# Splitting and mass trimming of degenerate ring modes

## 1. Premises and conventions

A uniform ring has two independent in-plane flexural modes of equal frequency for each wave number $n\ge 2$. Small attached masses separate the two frequencies. The size of the separation, the orientation of the modes and the mass removal that cancels the separation follow from four premises.

- **P1, ring.** The centre line is a circle of radius $R$. The section is a rectangle of radial width $W$ and of height $H$ normal to the plane of the ring. The material is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and density $\rho$. The mass is $M=2\pi R\rho WH$, and the second moment of area for in-plane bending is $I=HW^3/12$.
- **P2, thin and inextensional.** The width obeys $W\ll R/n$, and the ring is an Euler–Bernoulli beam. Its bending energy per unit length is $EI\kappa^2/2$, where $\kappa$ is the change of curvature. Its mass is carried on the centre line, without rotary inertia of the sections. The centre line does not stretch.
- **P3, motion.** The ring is free, undamped, unstressed at rest and not spinning. It moves in its plane with small amplitude, so the energies are kept to second order in the displacements.
- **P4, point masses.** Masses $m_j$ are fixed on the centre line at angles $\theta_j$. They change the translational inertia and leave the stiffness unchanged. A negative $m_j$ stands for removed material. The small parameter is

$$\mu=\frac1M\sum_j|m_j|\ll1,$$

and expansions in $\mu$ are made at fixed $n$.

The angle $\theta$ runs counterclockwise. The radial displacement $w(\theta,t)$ is positive outward, and the tangential displacement $v(\theta,t)$ is positive toward increasing $\theta$. A prime means $\partial/\partial\theta$, a dot means $\partial/\partial t$, and $\mathrm i$ is the imaginary unit. The splitting $\Delta\omega=\omega_+-\omega_-$ is the full difference between the upper and the lower angular frequency of a pair, and $f=\omega/2\pi$. "Node" and "antinode" refer to the radial displacement.

## 2. The uniform ring

### Kinematics

With the polar unit vectors $\mathbf e_r$ and $\mathbf e_\theta$, a point of the displaced centre line lies at $\mathbf x=(R+w)\mathbf e_r+v\,\mathbf e_\theta$. Since $\mathbf e_r'=\mathbf e_\theta$ and $\mathbf e_\theta'=-\mathbf e_r$,

$$\mathbf x'=(w'-v)\,\mathbf e_r+(R+w+v')\,\mathbf e_\theta .$$

To first order the length of this vector is $R+w+v'$, so the strain of the centre line is $(w+v')/R$. By P2 it vanishes:

$$w=-v'. \tag{1}$$

The radial component of $\mathbf x'$ turns the tangent counterclockwise through the angle $\chi=(v-w')/R$. The change of curvature is the derivative of this angle along the arc. With (1),

$$\kappa=\frac{\chi'}{R}=\frac{v'-w''}{R^2}=-\frac{w+w''}{R^2}. \tag{2}$$

An element $d\theta$ has length $R\,d\theta$ and mass $M\,d\theta/2\pi$. The kinetic and bending energies are therefore

$$T_0=\frac{M}{4\pi}\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta,\qquad U=\frac{EI}{2R^3}\int_0^{2\pi}(w+w'')^2\,d\theta. \tag{3}$$

### Modal coordinates

The displacement $v$ is periodic in $\theta$ and has a Fourier series. Equation (1) then fixes $w$:

$$v=q_0+\sum_{k\ge1}\frac{-a_k\sin k\theta+b_k\cos k\theta}{k},\qquad w=\sum_{k\ge1}(a_k\cos k\theta+b_k\sin k\theta). \tag{4}$$

The amplitudes $q_0$, $a_k$, $b_k$ are unconstrained coordinates. Insert (4) into (3). Products of different harmonics integrate to zero, each squared sine or cosine integrates to $\pi$, and $w+w''$ multiplies harmonic $k$ by $1-k^2$. Hence

$$T_0=\tfrac12M\dot q_0^2+\tfrac12\sum_{k\ge1}M_k(\dot a_k^2+\dot b_k^2),\qquad U=\tfrac12\sum_{k\ge1}K_k(a_k^2+b_k^2),$$

with modal masses and stiffnesses

$$M_k=\frac M2\left(1+\frac1{k^2}\right),\qquad K_k=\frac{\pi EI}{R^3}(k^2-1)^2. \tag{5}$$

In $M_k$ the term 1 comes from the radial motion and the term $1/k^2$ from the tangential motion.

Each coordinate is an independent oscillator with $\omega_k^2=K_k/M_k$. Substituting $M$ and $I$ from P1 gives

$$\omega_k=\frac{W}{R^2}\sqrt{\frac{E}{12\rho}}\;\frac{k(k^2-1)}{\sqrt{k^2+1}}. \tag{6}$$

Three coordinates have zero frequency: $q_0$ is the rigid rotation, and $a_1$, $b_1$ are the rigid translations. For $k\ge1$ the factors $k/\sqrt{k^2+1}$ and $k^2-1$ both increase with $k$, so pairs of different $k$ have different frequencies.

Within a pair $n\ge2$ the coordinates $a_n$ and $b_n$ share the frequency $\omega_n$. Every combination

$$(a_n,b_n)=A(\cos n\psi,\ \sin n\psi),\qquad w=A\cos n(\theta-\psi), \tag{7}$$

is then a mode. The angle $\psi$ of its antinode is arbitrary: the pair is degenerate.

## 3. The ring with point masses

By P4 the energy $U$ is unchanged. Each point mass moves with the centre line and adds its radial and tangential kinetic energy:

$$T=T_0+\tfrac12\sum_jm_j\left[\dot w(\theta_j)^2+\dot v(\theta_j)^2\right]. \tag{8}$$

Label the coordinates of (4) by one index $\alpha$. Their shapes $(w_\alpha,v_\alpha)$ are

- $(0,\ 1)$ for $q_0$, with modal mass $M_\alpha=M$;
- $(\cos k\theta,\ -k^{-1}\sin k\theta)$ for $a_k$, with $M_\alpha=M_k$;
- $(\sin k\theta,\ k^{-1}\cos k\theta)$ for $b_k$, with $M_\alpha=M_k$.

Let $z_\alpha$ be the amplitude multiplied by $\sqrt{M_\alpha}$. The energies become

$$T=\tfrac12\dot{\mathbf z}^{\mathsf T}(\mathbf 1+B)\dot{\mathbf z},\qquad U=\tfrac12\mathbf z^{\mathsf T}\Lambda\mathbf z .$$

Here $\Lambda$ is diagonal with entries $\omega_\alpha^2$, and the symmetric matrix $B$ has the entries

$$B_{\alpha\beta}=\sum_jm_j\,\frac{w_\alpha(\theta_j)w_\beta(\theta_j)+v_\alpha(\theta_j)v_\beta(\theta_j)}{\sqrt{M_\alpha M_\beta}}. \tag{9}$$

Lagrange's equations for $\mathbf z\propto\cos\omega t$ give the eigenvalue problem

$$\Lambda\mathbf z=\omega^2(\mathbf 1+B)\mathbf z. \tag{10}$$

Every shape obeys $w_\alpha^2+v_\alpha^2\le1$, and every modal mass obeys $M_\alpha\ge M/2$. The Cauchy–Schwarz inequality applied to the numerator of (9) then gives

$$|B_{\alpha\beta}|\le2\mu. \tag{11}$$

## 4. Reduction to one pair

The matrix $B$ couples the pair $n$ to the other pairs and to the rigid motions. To find the order of this coupling, divide $\mathbf z$ into the two components $\mathbf p$ of the pair and the rest $\mathbf r$. Equation (10) becomes

$$\omega_n^2\,\mathbf p=\omega^2\left[(\mathbf 1+B_{pp})\mathbf p+B_{pr}\mathbf r\right],$$

$$(\Lambda_r-\omega^2)\,\mathbf r=\omega^2\left[B_{rp}\mathbf p+B_{rr}\mathbf r\right].$$

Seek the two solutions for which $\omega\to\omega_n$ as $\mu\to0$. The first equation gives $\omega^2-\omega_n^2=O(\mu)$. No coordinate in $\mathbf r$ has the frequency $\omega_n$, so $\Lambda_r-\omega^2$ can be inverted for small $\mu$. The second equation then shows that $\mathbf r$ is of order $\mu$, with components

$$r_\beta=\frac{\omega_n^2}{\omega_\beta^2-\omega_n^2}\,(B_{rp}\mathbf p)_\beta+O(\mu^2).$$

Substitute this into the first equation:

$$\omega_n^2\,\mathbf p=\omega^2\left[\mathbf 1+B_{pp}+C+O(\mu^3)\right]\mathbf p,\qquad C_{\alpha\alpha'}=\sum_{\beta}\frac{\omega_n^2\,B_{\alpha\beta}B_{\beta\alpha'}}{\omega_\beta^2-\omega_n^2}. \tag{12}$$

The indices $\alpha,\alpha'$ belong to the pair, and $\beta$ runs over the rest. By (11),

$$|C_{\alpha\alpha'}|\le4\mu^2\sum_\beta\frac{\omega_n^2}{|\omega_\beta^2-\omega_n^2|}.$$

The sum converges, because by (6) its terms fall as $k^{-4}$. Thus $C$ is of order $\mu^2$. By Weyl's inequality, a symmetric perturbation moves each eigenvalue of a symmetric matrix by no more than the norm of the perturbation. To first order in $\mu$ the frequencies therefore follow from the $2\times2$ problem

$$\omega_n^2\,\mathbf p=\omega^2(\mathbf 1+B_{pp})\,\mathbf p. \tag{13}$$

## 5. The splitting

### Mass matrix of the pair

Collect the radial shapes of $a_n$ and $b_n$ in one column and their tangential shapes in another:

$$\mathbf g(\theta)=\begin{pmatrix}\cos n\theta\\ \sin n\theta\end{pmatrix},\qquad \mathbf t(\theta)=\frac1n\begin{pmatrix}-\sin n\theta\\ \cos n\theta\end{pmatrix}.$$

Equation (9) reads

$$B_{pp}=\frac1{M_n}\sum_jm_j\left(\mathbf g\mathbf g^{\mathsf T}+\mathbf t\mathbf t^{\mathsf T}\right)_{\theta=\theta_j}.$$

Define the reflection matrix

$$Q(x)=\begin{pmatrix}\cos x&\sin x\\ \sin x&-\cos x\end{pmatrix}.$$

The double-angle formulas give

$$\mathbf g\mathbf g^{\mathsf T}=\tfrac12\left[\mathbf 1+Q(2n\theta)\right],\qquad \mathbf t\mathbf t^{\mathsf T}=\frac1{2n^2}\left[\mathbf 1-Q(2n\theta)\right]. \tag{14}$$

The radial and tangential parts add in the term proportional to $\mathbf 1$ and subtract in the term proportional to $Q$. Divide their sum by $M_n=\tfrac12M(1+1/n^2)$:

$$B_{pp}=\sum_j\frac{m_j}{M}\left[\mathbf 1+\gamma_n\,Q(2n\theta_j)\right],\qquad \gamma_n=\frac{1-1/n^2}{1+1/n^2}=\frac{n^2-1}{n^2+1}. \tag{15}$$

The entries of $Q$ are linear in $\cos 2n\theta_j$ and $\sin 2n\theta_j$. The masses thus enter through one real and one complex sum,

$$m_\Sigma=\sum_jm_j,\qquad S_n=\sum_jm_j\,e^{2\mathrm in\theta_j}=|S_n|\,e^{\mathrm i\varphi}. \tag{16}$$

Since $\sum_jm_j\cos2n\theta_j=|S_n|\cos\varphi$ and $\sum_jm_j\sin2n\theta_j=|S_n|\sin\varphi$,

$$B_{pp}=\frac{m_\Sigma}{M}\,\mathbf 1+\gamma_n\frac{|S_n|}{M}\,Q(\varphi). \tag{17}$$

### Eigenvectors and frequencies

By the addition theorems, $Q(\varphi)$ maps the vector $(\cos y,\sin y)$ to $(\cos(\varphi-y),\sin(\varphi-y))$. Its eigenvectors are therefore

$$\mathbf p_-=\begin{pmatrix}\cos(\varphi/2)\\ \sin(\varphi/2)\end{pmatrix},\qquad \mathbf p_+=\begin{pmatrix}-\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix},$$

with eigenvalue $+1$ for $\mathbf p_-$ and $-1$ for $\mathbf p_+$. The subscripts refer to the frequency: $\mathbf p_-$ has the larger inertia and is the lower mode. Equation (13) gives

$$\omega_\pm^2=\frac{\omega_n^2}{1+(m_\Sigma\mp\gamma_n|S_n|)/M}.$$

Take the square root and expand with $(1+x)^{-1/2}=1-x/2+O(x^2)$:

$$\frac{\omega_\pm}{\omega_n}=1-\frac{m_\Sigma}{2M}\pm\gamma_n\frac{|S_n|}{2M}+O(\mu^2). \tag{18}$$

The net mass $m_\Sigma$ shifts the mean frequency $\bar\omega=(\omega_++\omega_-)/2$. The difference of the two frequencies is, under P1–P4,

$$\boxed{\;\frac{\Delta\omega}{\omega_n}=\frac{n^2-1}{n^2+1}\,\frac1M\left|\sum_jm_j\,e^{2\mathrm in\theta_j}\right|+O(\mu^2)\;} \tag{19}$$

The elastic modulus has dropped out of this ratio. For $n=2$ the prefactor is $\gamma_2=3/5$.

### Orientation

Compare $\mathbf p_\pm$ with (7). The antinodes of the lower and the upper mode lie at

$$\psi_-=\frac{\varphi}{2n},\qquad \psi_+=\psi_-+\frac{\pi}{2n}\qquad\left(\text{mod }\frac\pi n\right). \tag{20}$$

This requires $\gamma_n|S_n|/M\gg\mu^2$, so that the $Q$ term of (17) dominates $C$ in fixing the eigenvectors. The antinodes of one mode are the nodes of the other. For $n=2$ the two patterns are turned by $\pi/4$ against each other.

For a single mass $m>0$ at $\theta_1$, (16) gives $\varphi=2n\theta_1$. The lower mode has an antinode at the mass and moves it radially. The upper mode has a node there and moves it tangentially, with $1/n$ of the amplitude. The added inertias are in the ratio $1:1/n^2$. For $n=2$, (18) gives the relative shifts $-\tfrac45\,m/M$ and $-\tfrac15\,m/M$.

### Exchange between the two coordinates

Release the ring from rest with $a_n=A$ and $b_n=0$. The initial vector is $A[\cos(\varphi/2)\,\mathbf p_--\sin(\varphi/2)\,\mathbf p_+]$, and each part oscillates at its own frequency. To leading order the second component is

$$b_n(t)=\tfrac12A\sin\varphi\,(\cos\omega_-t-\cos\omega_+t)=A\sin\varphi\,\sin\frac{\Delta\omega\,t}{2}\,\sin\bar\omega t. \tag{21}$$

In a gyroscope that excites $a_n$ and reads $b_n$, a split pair with $\sin\varphi\ne0$ thus gives a signal without any rotation. The exchange vanishes for every orientation of the excited pattern when $\Delta\omega=0$.

## 6. Trimming

### Condition

Trimming adds further point masses, positive or negative. They enter (16) like the others and count toward $\mu$. Since $\gamma_n>0$ for $n\ge2$, (19) shows that the necessary and sufficient condition for zero first-order splitting is

$$\boxed{\;\sum_{\text{all masses}}m_j\,e^{2\mathrm in\theta_j}=0\;} \tag{22}$$

This is one complex equation, or two real ones. It places no condition on $m_\Sigma$. The splitting that remains is of order $\mu^2$ and is given by $C$ in (12).

From here on $S_n$, $\varphi$, $\psi_\pm$ and $\Delta\omega$ denote the values before trimming. The individual defects need not be known. Inverting (19) and (20) gives their sum from the splitting and the orientation of the lower mode:

$$S_n=\frac{M}{\gamma_n}\,\frac{\Delta\omega}{\omega_n}\,e^{2\mathrm in\psi_-}. \tag{23}$$

Replacing $\omega_n$ by $\bar\omega$ in (23) changes $S_n/M$ at order $\mu^2$.

Let cuts remove the masses $c_l\ge0$ at the angles $\theta_l$. Condition (22) becomes

$$\sum_lc_l\,e^{2\mathrm in\theta_l}=S_n. \tag{24}$$

### Least removal

The triangle inequality applied to (24) gives $\sum_lc_l\ge|S_n|$. Equality holds when every term has the phase $\varphi$, that is, when every cut lies at an antinode of the lower mode. The least total removal is therefore

$$c_{\min}=|S_n|=\frac{n^2+1}{n^2-1}\,M\,\frac{\Delta\omega}{\omega_n}. \tag{25}$$

It may be taken at one of the $2n$ antinodes or shared among them in any proportion.

This removal lowers $m_\Sigma$ by $|S_n|$, so by (18) the mean frequency rises by $\Delta\omega/2\gamma_n$. Both modes end at the new mean, having started $\Delta\omega/2$ below and above the old one. Their rises are

$$\delta\omega_-=\frac{\Delta\omega}{2}\left(\frac1{\gamma_n}+1\right)=\frac{n^2\,\Delta\omega}{n^2-1},\qquad \delta\omega_+=\frac{\Delta\omega}{2}\left(\frac1{\gamma_n}-1\right)=\frac{\Delta\omega}{n^2-1}. \tag{26}$$

For $n=2$ the lower mode rises by $\tfrac43\Delta\omega$ and the upper mode by $\tfrac13\Delta\omega$.

### Equally spaced masses

For $N$ equal masses $m$ at $\theta_0+2\pi l/N$, the sum for pair $k$ is a geometric series with ratio $e^{4\pi\mathrm ik/N}$. The ratio equals 1 when $N$ divides $2k$, and its $N$th power equals 1 in every case. Hence

$$S_k=\begin{cases}Nm\,e^{2\mathrm ik\theta_0}&\text{if }N\text{ divides }2k,\\ 0&\text{otherwise.}\end{cases} \tag{27}$$

Two or four equally spaced masses split the pair $k=2$, although they leave the centre of mass in place. Static balance therefore does not imply (22). Three or eight equally spaced masses cause no first-order splitting of that pair.

A removal shared equally among the $2n$ antinodes has $N=2n$. By (27) it leaves $S_k$ unchanged for every $k$ that is not a multiple of $n$. Four equal cuts that trim $n=2$ thus preserve the first-order splitting of the pair $k=3$.

### Fixed sites and discrete pulses

Let the cuts be restricted to the sites $\theta_l=l\pi/4n$, with $l=0,\dots,8n-1$. Their phase factors are $e^{2\mathrm in\theta_l}=\mathrm i^{\,l}$, so four consecutive sites supply $1$, $\mathrm i$, $-1$ and $-\mathrm i$. Equation (24) separates into

$$c_0-c_2=\operatorname{Re}S_n,\qquad c_1-c_3=\operatorname{Im}S_n. \tag{28}$$

Take $|\operatorname{Re}S_n|$ from site 0 if the real part is positive and from site 2 if it is negative. Take $|\operatorname{Im}S_n|$ from site 1 or site 3 by the same rule. Two cuts thus cancel any $S_n$. The total removal is $|S_n|(|\cos\varphi|+|\sin\varphi|)$, which is at most $\sqrt2\,|S_n|$.

Let each laser pulse remove a fixed mass $m_{\mathrm p}$. Rounding each cut to the nearest whole number of pulses leaves at most $m_{\mathrm p}/2$ in each of the two components. The modulus of the remaining sum is at most $m_{\mathrm p}/\sqrt2$, so the first-order residual splitting obeys

$$\frac{\Delta\omega_{\text{res}}}{\omega_n}\le\frac{\gamma_n\,m_{\mathrm p}}{\sqrt2\,M}. \tag{29}$$

### Errors of dose and position

Start from cuts that satisfy (24). Let all of them be too large by a common factor $1+\sigma$ and displaced by a common angle $\Delta\theta$. The remaining sum is $S_n[1-(1+\sigma)e^{2\mathrm in\Delta\theta}]$. The squared modulus of the bracket is $1-2(1+\sigma)\cos2n\Delta\theta+(1+\sigma)^2$. With $1-\cos2x=2\sin^2x$, the first-order residual is

$$\frac{\Delta\omega_{\text{res}}}{\Delta\omega}=\sqrt{\sigma^2+4(1+\sigma)\sin^2n\Delta\theta}. \tag{30}$$

For $\sigma=0$, the residual stays within a fraction $\epsilon<1$ of the initial splitting when

$$|\Delta\theta|\le\frac1n\arcsin\frac\epsilon2. \tag{31}$$

## 7. When a cut acts as a pure mass

A cut in the ring itself removes bending stiffness along with mass, so P4 is a condition on its shape. Consider a groove in the top face, centred on the width of the ring, at the angle $\theta_c$. It has radial width $d$, depth $D\ll H$ and length $\ell\ll R/n$. Take P2 and P3 to hold for the grooved section as well. The groove has the mass $m=-\rho\,dD\ell$ and changes the second moment by $\delta I=-Dd^3/12$. With P1,

$$\frac{\delta I}{I}\,\frac{\ell}{2\pi R}=\eta\,\frac mM,\qquad \eta=\left(\frac dW\right)^2. \tag{32}$$

The bending energy changes by $\tfrac12E\,\delta I\,\ell\,\kappa(\theta_c)^2$. By (2), the pair $n$ has $\kappa=(n^2-1)w/R^2$. Its stiffness matrix therefore changes by

$$\delta K=\frac{E\,\delta I\,\ell\,(n^2-1)^2}{R^4}\,\mathbf g\mathbf g^{\mathsf T}.$$

Divide by $K_n$ from (5), and use (14) and (32):

$$\frac{\delta K}{K_n}=\eta\,\frac mM\left[\mathbf 1+Q(2n\theta_c)\right].$$

The left side of (13) becomes $\omega_n^2(\mathbf 1+\delta K/K_n)\mathbf p$. To first order in the depth, this is equivalent to subtracting $\delta K/K_n$ from $B_{pp}$. The term of the groove in (15) is then replaced by

$$\frac mM\left[(1-\eta)\,\mathbf 1+(\gamma_n-\eta)\,Q(2n\theta_c)\right]. \tag{33}$$

The groove acts as a point mass in the sense of P4 when $(d/W)^2\ll\gamma_n$. A cut across the full width has $\eta=1$ and $\gamma_n-\eta=-2/(n^2+1)$, so its $Q$ term is opposite in sign to that of a point mass $m$ at the same angle.

## 8. Illustration: laser trimming of a polysilicon gyroscope ring in $n=2$

The gyroscope is modelled as a free ring obeying P1–P4. All its parameters are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Radius $R$ | 500 µm |
| Radial width $W$ | 10 µm |
| Height $H$ | 40 µm |
| Young's modulus $E$ | 160 GPa |
| Density $\rho$ | 2300 kg/m³ |
| Defect $m_1$ at $\theta_1$ | 1.0 ng at 10° |
| Defect $m_2$ at $\theta_2$ | −0.50 ng at 130° |
| Defect $m_3$ at $\theta_3$ | 0.80 ng at 200° |
| Mass $m_{\mathrm p}$ ablated per pulse, with $\eta=0$ | 0.020 ng |

**Uniform ring.** The mass is $M$ = 2890 ng, and (6) gives $f_2$ = 41.13 kHz. The three defects amount to $\mu$ = 8.0 × 10⁻⁴.

**Before trimming.** The net defect mass is $m_\Sigma$ = 1.3 ng. The sum $S_2=\sum_jm_je^{4\mathrm i\theta_j}$ has the real part 1.375 ng and the imaginary part 1.260 ng. Its modulus is 1.865 ng, and its phase is $\varphi$ = 42.5°. By (18) the two modes lie 1.29 Hz and 17.21 Hz below $f_2$. The splitting (19) is

$\Delta f=\tfrac35\,f_2\,|S_2|/M$ = 15.92 Hz.

By (20) the lower mode has an antinode at $\psi_-$ = 10.6°. By (25), ablating 1.86 ng there would cancel the first-order splitting.

The least removal (25) is seen in the figure, which follows the two frequencies (18) of this ring, with its three defects fixed, as a single cut removes a growing mass $c$. With the cut at $\psi_-$, the lower mode rises four times as fast as the upper one, as in (26), and meets it at $c_{\min}$; further removal splits the pair again. With the cut displaced by $\Delta\theta$ = 3°, the frequencies come no closer than 3.3 Hz, whatever the mass removed.

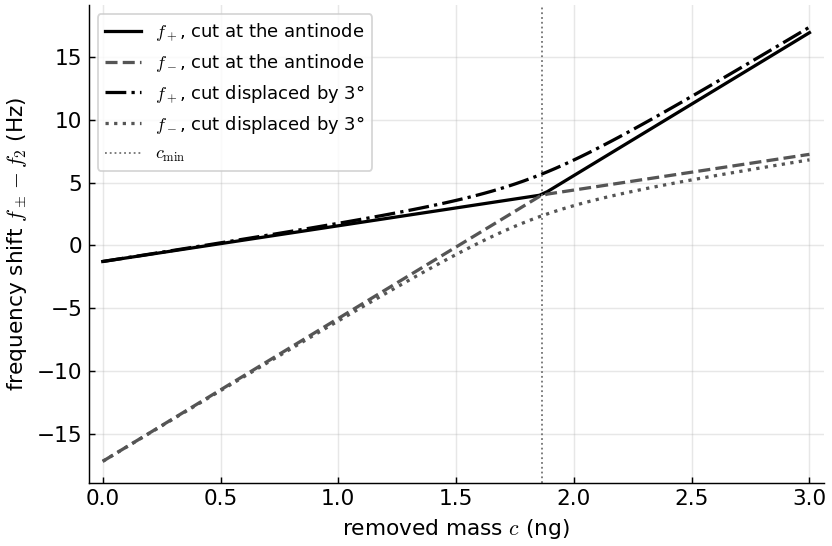

**Trimming at fixed sites.** Let the laser address 16 sites spaced by $\pi/8$. Both parts of $S_2$ are positive, so (28) selects the sites at $\theta=0$ and $\theta=\pi/8$. Rounding gives 69 pulses at the first and 63 pulses at the second. Together they remove 2.64 ng, which by (18) raises the mean frequency by 18.8 Hz.

**After trimming.** The remaining sum has the modulus 0.0052 ng. The first-order splitting is 0.044 Hz, below the rounding bound (29) of 0.121 Hz.

**Coupling to other modes.** Keep the 17 coordinates with $k\le8$. The table compares the first-order splitting with that from (12), including $C$, and with that from a numerical diagonalisation of (10) in these coordinates.

| Splitting in Hz | First order, (19) | With $C$, (12) | Diagonalisation of (10) |
|---|---|---|---|
| Before trimming | 15.92 | 15.92 | 15.92 |
| After trimming | 0.044 | 0.052 | 0.052 |

Before trimming, (19) agrees with the diagonalisation to better than 1%. After trimming, the first-order term is nearly cancelled, and including $C$ gives the residual to better than 1%. According to the diagonalisation, the two cuts reduce the splitting by a factor of 310.

**Positioning.** For an angular offset alone to leave no more than the fraction $\epsilon$ = 0.01 of the initial splitting, (31) requires $|\Delta\theta|\le$ 0.14°. This is a distance of 1.25 µm along the ring.